\section*{Frozen spectator density in the electronic factor of the Hg $6s^2$--$6s6p$ line}

\subsection*{Statement}

Let $\nu=(E_{\mathrm{up}}-E_{\mathrm{low}})/h$ be the frequency of a line and let $\delta\langle r^2\rangle$ be the change of the mean-square nuclear charge radius between two isotopes. The field shift is $\delta\nu=F\,\delta\langle r^2\rangle$. For the Hg line $6s^2$--$6s6p$, with the $6s$ electron of Hg$^+$ as reference, the electronic factor is
\begin{equation}
F=-\frac{2\pi}{3}\,Z\,\frac{e^2}{4\pi\varepsilon_0 h}\,\beta\,\rho_+(0)\,f_r ,
\label{eq:F}
\end{equation}
\begin{equation}
\rho_+(0)=\frac{Z Z_a^2}{\pi a_0^3 n_s^3}\left(1-\frac{d\delta}{dn}\right),\qquad n_s=n-\delta .
\label{eq:gfs}
\end{equation}
Here $\rho_+(0)$ is the nonrelativistic density of the Hg$^+$ $6s$ electron at the nucleus, $Z_a=2$ is the charge of the Hg$^{2+}$ core, $\delta$ is the quantum defect and $f_r$ is the relativistic factor. The screening ratio $\beta$ is the density lost in the excitation of the atom, divided by $\rho_+(0)$.

The assumption examined here is that of a frozen spectator: each $6s$ electron of the atom keeps the density $\rho_+(0)$, whatever its partner does. It gives $\beta=1$. When it is dropped, the first correction in the repulsion between the two valence electrons is
\begin{equation}
\beta=1-2g_s+g_p .
\label{eq:beta}
\end{equation}
The number $g_s$ is the fraction of its density that a $6s$ electron loses through a $6s$ partner, and $g_p$ is the fraction that it loses through a $6p$ partner:
\begin{equation}
g_s=\frac{1}{Z_a}\left(1-\frac{4}{\pi^2}\right),
\label{eq:gs}
\end{equation}
\begin{equation}
g_p=\frac{2}{\pi^2 Z_a}\int_0^{u_m}(\pi-V)\,(1-\epsilon\cos u)\,du .
\label{eq:gp}
\end{equation}
In the last integral $n_p$ is the effective quantum number of the $6p$ electron of Hg$^+$, and
\begin{equation}
\begin{aligned}
\epsilon&=\sqrt{1-\frac{2}{n_p^2}},\qquad
\cos V=1-\frac{n_p^2}{n_s^2}(1-\epsilon\cos u),\\
\cos u_m&=\frac{1}{\epsilon}\left(1-\frac{2n_s^2}{n_p^2}\right).
\end{aligned}
\label{eq:defs}
\end{equation}
The angles $V$ and $u_m$ lie between $0$ and $\pi$. Equation \eqref{eq:gp} holds for $n_p^2(1-\epsilon)\le 2n_s^2\le n_p^2(1+\epsilon)$, the case in which the $6s$ orbit ends between the inner and the outer turning point of the $6p$ orbit.

\subsection*{Premises}

\begin{enumerate}
\item The core does not respond to the valence electrons. Outside it, its attraction is that of the charge $Z_a$. In averages over the valence orbits the core is a point, and $\delta$ does not depend on $n$, so the bracket in \eqref{eq:gfs} equals 1.
\item The $6p$ electron has no nuclear-size shift of its own.
\item The upper level is the mean of the $^1P$ and $^3P$ terms of $6s6p$ with equal weights, without spin--orbit coupling.
\item Valence charge distributions are time averages over classical orbits with squared angular momentum $l(l+1)\hbar^2$ and energy $-Z_a^2E_h/(2n_k^2)$, where $k$ stands for $s$ or $p$ and $E_h$ is the Hartree energy.
\item The repulsion between the valence electrons is kept to first order.
\end{enumerate}

\subsection*{Size of the correction}

The model of the Hg line has $Z=$ 80 and the assumed effective quantum numbers $n_s=$ 1.7 and $n_p=$ 2.2. Equation \eqref{eq:gfs} then gives $\rho_+(0)a_0^3=$ 20.7. With a frozen spectator,
\[
F/f_r=-\text{8.16}\ \text{GHz\,fm}^{-2}.
\]

The two screening fractions are $g_s=$ 0.297 and $g_p=$ 0.140. The ground configuration therefore loses $2g_s=$ 0.595 in units of $\rho_+(0)$, and the excited configuration loses $g_p$. The difference lowers the screening ratio from 1 to $\beta=$ 0.545, a reduction by 45.5 per cent. The corrected factor is
\[
F/f_r=-\text{4.45}\ \text{GHz\,fm}^{-2}.
\]

The value of $g_s$ does not depend on $n_s$. The value of $g_p$ does depend on the assumed $n_p$. The table repeats the calculation at the same $n_s$ for two further assumed values.

\begin{center}
\begin{tabular}{ccc}
$n_p$ & $g_p$ & $\beta$\\
\hline
2.0 & 0.209 & 0.615\\
2.2 & 0.140 & 0.545\\
2.4 & 0.101 & 0.506
\end{tabular}
\end{center}

Along the table $\beta$ falls as $n_p$ grows: a wider $6p$ orbit screens the remaining $6s$ electron less, so the excited configuration keeps more density and the change of density in the line is smaller.

\subsection*{Proof of the density formula}

The proofs use atomic units, $e=\hbar=m_e=4\pi\varepsilon_0=1$. Let $w(r)=\sqrt{4\pi}\,r\psi(r)$ be the normalised radial function of an $s$ electron. Close to the nucleus the potential is $-Z/r$ and the binding energy can be dropped beside it, so that $w''=-(2Z/r)w$. The regular solution is
\begin{equation}
w=C\sqrt r\,J_1\!\left(\sqrt{8Zr}\right),\qquad
w\to C\sqrt{2Z}\,r\quad(r\to0),
\label{eq:bessel}
\end{equation}
and therefore $\rho(0)=w^2/(4\pi r^2)=ZC^2/(2\pi)$.

Assume that the potential is still $-Z/r$ at radii where $Zr\gg1$. There the Bessel function takes its asymptotic form, and with the local wave number $k=\sqrt{2Z/r}$ the solution becomes
\begin{equation}
w=\frac{B}{\sqrt k}\cos\!\left(\int_0^r k\,dr'-\frac{3\pi}{4}\right),\qquad B=\frac{C}{\sqrt\pi}.
\end{equation}
This is a WKB function, and WKB continues it to the outer turning point with the same amplitude $B$. Replacing the squared cosine by its mean $\tfrac12$ in the normalisation gives
\begin{equation}
1=\frac{B^2}{2}\int\frac{dr}{k}.
\end{equation}
Matching the phase at the outer turning point makes $\int k\,dr$ an integer multiple of $\pi$, which grows by $\pi$ from one level to the next. Since $\partial k/\partial E=1/k$, it follows that $\int dr/k=\pi\,dn/dE$. Hence $B^2=(2/\pi)\,dE/dn$, $C^2=2\,dE/dn$, and
\begin{equation}
\rho(0)=\frac{Z}{\pi}\frac{dE}{dn}.
\label{eq:rhoE}
\end{equation}
With $E=-Z_a^2/(2n_s^2)$ and $dn_s/dn=1-d\delta/dn$ this is \eqref{eq:gfs}.

\subsection*{Where the assumption enters}

Let the nuclear charge distribution change at fixed $Z$, and let $\delta\phi$ be the change of its potential. For an electron density $\rho$ that is constant over the nucleus, the energy changes by $-\rho\int\delta\phi\,d^3r$. Because $\nabla^2r^2=6$, two partial integrations and Poisson's equation give
\begin{equation}
\int\delta\phi\,d^3r=\frac16\int r^2\,\nabla^2\delta\phi\,d^3r
=-\frac{2\pi}{3}Z\,\delta\langle r^2\rangle .
\end{equation}
The level thus moves up by $(2\pi/3)Z\rho\,\delta\langle r^2\rangle$ when the radius grows. The factor $f_r$ is defined as the ratio of the relativistic shift of the Hg$^+$ $6s$ level to this expression with $\rho=\rho_+(0)$.

For the line, the lower level holds two $6s$ electrons and the upper level holds one. With $\rho_{ss}$ and $\rho_{sp}$ for the total valence densities at the nucleus in the two levels,
\begin{equation}
\beta=\frac{\rho_{ss}-\rho_{sp}}{\rho_+(0)} .
\label{eq:def}
\end{equation}
The frozen spectator enters at this point. It sets $\rho_{ss}=2\rho_+(0)$ and $\rho_{sp}=\rho_+(0)$, which gives $\beta=1$.

\subsection*{Proof of the correction}

\textbf{Response to a short-range term.} Add to the Hamiltonian a term of strength $\eta$ that acts on each electron at the nucleus and moves the $6s$ level of Hg$^+$ by $\eta\rho_+$. By the Hellmann--Feynman theorem, the derivative of a level energy with respect to $\eta$ at $\eta=0$ is the total density of that level. To first order in the repulsion the two energies are
\begin{equation}
E_{ss}=2E_s+J_{ss},\qquad E_{sp}=E_s+E_p+J_{sp},
\label{eq:E}
\end{equation}
where $J_{ss}$ and $J_{sp}$ are the Coulomb energies of the two charge distributions. The $^1P$ and $^3P$ energies contain the exchange integral with opposite signs, so it drops out of their mean.

Outside the point core an $s$ orbit is fixed by its energy, that is, by $n_s$. The short-range term therefore acts on $J_{ss}$ and $J_{sp}$ through $n_s$ alone. From $dE_s/dn_s=Z_a^2/n_s^3$ and $dE_s/d\eta=\rho_+$,
\begin{equation}
\frac{dn_s}{d\eta}=\frac{n_s^3}{Z_a^2}\,\rho_+ .
\end{equation}
Define the screening fraction due to a partner $k$ by
\begin{equation}
g_k=-\frac{n_s^3}{Z_a^2}\,\frac{\partial J_{sk}}{\partial n_s},
\label{eq:g}
\end{equation}
where the derivative acts on one $6s$ orbit and the orbit of the partner is held fixed. Both orbits in $J_{ss}$ respond, and by symmetry they contribute equally. Differentiation of \eqref{eq:E} yields
\begin{equation}
\rho_{ss}=2\rho_+(1-g_s),\qquad \rho_{sp}=\rho_+(1-g_p).
\end{equation}
Inserted in \eqref{eq:def}, these densities give \eqref{eq:beta}.

The argument uses the short-range term through its shift of the Hg$^+$ $6s$ level alone. It holds equally when that shift is the relativistic field shift. The factor $f_r$ is then common to the atom and the ion, and $\beta$ is the ratio of their electronic factors.

\textbf{Second route to the same response.} Let $U(r)$ be the potential energy of the $s$ electron in the field of a fixed partner, finite at the nucleus. It shifts $E$ by the orbit average $\langle U\rangle$, and \eqref{eq:rhoE} gives
\begin{equation}
\frac{\delta\rho(0)}{\rho(0)}=\frac{d\langle U\rangle/dn}{dE/dn}
=\frac{n_s^3}{Z_a^2}\frac{d\langle U\rangle}{dn_s},
\end{equation}
which is $-g_k$. For the test potential $U=\kappa r$ the average is $3\kappa n_s^2/(2Z_a)$, so that $dE/dn=Z_a^2/n_s^3+3\kappa n_s/Z_a$ to first order in $\kappa$. A numerical evaluation of the WKB action and period at $Z_a=1$ agrees with this slope.

\textbf{Charge distributions.} A Kepler orbit with energy $-Z_a^2/(2n_k^2)$ and squared angular momentum $l(l+1)$ has
\begin{equation}
r=\frac{n_k^2}{Z_a}(1-\epsilon\cos u),\qquad \epsilon^2=1-\frac{l(l+1)}{n_k^2},
\end{equation}
and the fraction of time spent in $du$ is $(1-\epsilon\cos u)\,du/\pi$ for $0\le u\le\pi$. For $l=0$ one has $\epsilon=1$; for $l=1$ the eccentricity is that of \eqref{eq:defs}.

The $6s$ distribution is spherical, so $J_{sk}$ is the average of $1/\max(r_s,r_k)$. Fix the partner at $r_k$ and let $v$ be the angle $u$ of the $6s$ orbit. The $6s$ electron is outside the partner for $v>V$, where
\begin{equation}
n_s^2(1-\cos V)=n_k^2(1-\epsilon\cos u),
\label{eq:V}
\end{equation}
and $V=\pi$ if $r_k$ exceeds the largest radius of the $6s$ orbit. The average over $v$ is
\begin{equation}
\left\langle\frac{1}{\max(r_s,r_k)}\right\rangle_v
=\frac{Z_a(\pi-V)}{\pi n_s^2}+\frac{V-\sin V}{\pi r_k}.
\end{equation}
The average over the partner then gives
\begin{equation}
J_{sk}=\frac{Z_a}{\pi^2}\int_0^\pi\left[\frac{(\pi-V)(1-\epsilon\cos u)}{n_s^2}
+\frac{V-\sin V}{n_k^2}\right]du .
\label{eq:J}
\end{equation}

\textbf{Derivative.} The derivative of the bracket in \eqref{eq:J} with respect to $V$ is
\begin{equation}
-\frac{1-\epsilon\cos u}{n_s^2}+\frac{1-\cos V}{n_k^2},
\end{equation}
which vanishes by \eqref{eq:V} when $V<\pi$. When $V=\pi$, the angle does not change with $n_s$. The explicit factor $1/n_s^2$ is all that remains to be differentiated, and \eqref{eq:g} becomes
\begin{equation}
g_k=\frac{2}{\pi^2Z_a}\int_0^\pi(\pi-V)(1-\epsilon\cos u)\,du .
\label{eq:gk}
\end{equation}
For the $6p$ partner the integrand vanishes beyond $u_m$, where $V$ reaches $\pi$. This is \eqref{eq:gp}. For the $6s$ partner $\epsilon=1$, $n_k=n_s$ and $V=u$, and
\begin{equation}
g_s=\frac{2}{\pi^2Z_a}\int_0^\pi(\pi-u)(1-\cos u)\,du
=\frac{2}{\pi^2Z_a}\left(\frac{\pi^2}{2}-2\right),
\end{equation}
which is \eqref{eq:gs}.

\subsection*{Consequences}

\textbf{Origin of the reduction.} The integrand of \eqref{eq:gk} is nonzero where the $6s$ electron can be outside its partner. A partner that stays outside the whole $6s$ orbit adds a constant potential there and leaves the density at the nucleus unchanged. In the model above the $6p$ electron is further out than a $6s$ partner, and $g_p$ is smaller than $g_s$. Equation \eqref{eq:beta} can be written as
\begin{equation}
\beta=(1-g_s)-(g_s-g_p).
\end{equation}
The $6s$ electron removed by the excitation was itself screened by its partner and carried only the density $(1-g_s)\rho_+(0)$. The remaining $6s$ electron regains the density $(g_s-g_p)\rho_+(0)$. Both effects lower $\beta$ below 1.

\textbf{Lower limit.} Since $g_p\ge0$, the first-order ratio obeys
\begin{equation}
\beta\ge1-\frac{2}{Z_a}\left(1-\frac{4}{\pi^2}\right),
\end{equation}
whose right-hand side is 0.405 for $Z_a=2$. The limit is reached when the excited electron stays outside the $6s$ orbit.

The plot below shows $\beta$ as a function of $n_p$ at fixed $n_s=$ 1.7 and $Z_a=2$, together with the frozen value and the lower limit. As $n_p$ grows, the curve flattens and approaches the lower limit, and it stays well below the frozen value over the whole range shown.

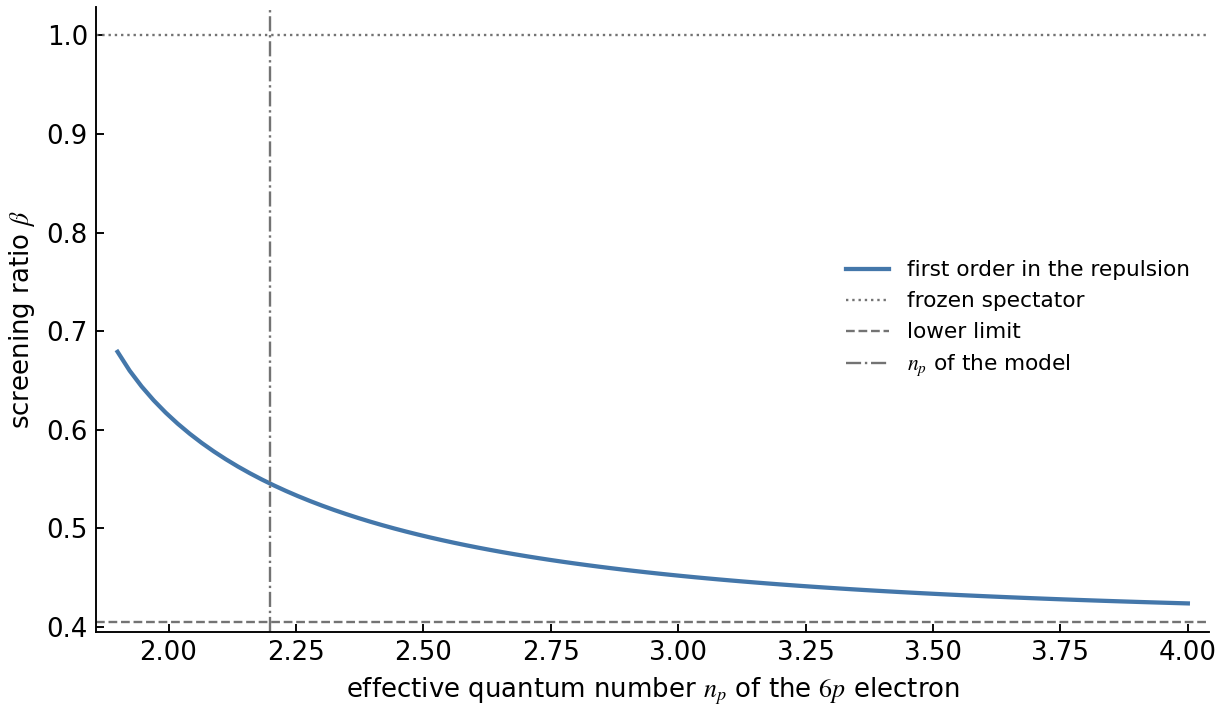

\textbf{Dependence on the core charge.} At fixed $n_s$ and $n_p$ both fractions are proportional to $1/Z_a$, and so is $1-\beta$.

\textbf{Effect on nuclear radii.} For a given field shift, $\delta\langle r^2\rangle=\delta\nu/F$ is proportional to $1/\beta$. A radius change derived with the frozen value $\beta=1$ must be multiplied by 1.83 in this model to include, to first order, both the screening of the removed $6s$ electron and the density regained by the remaining one.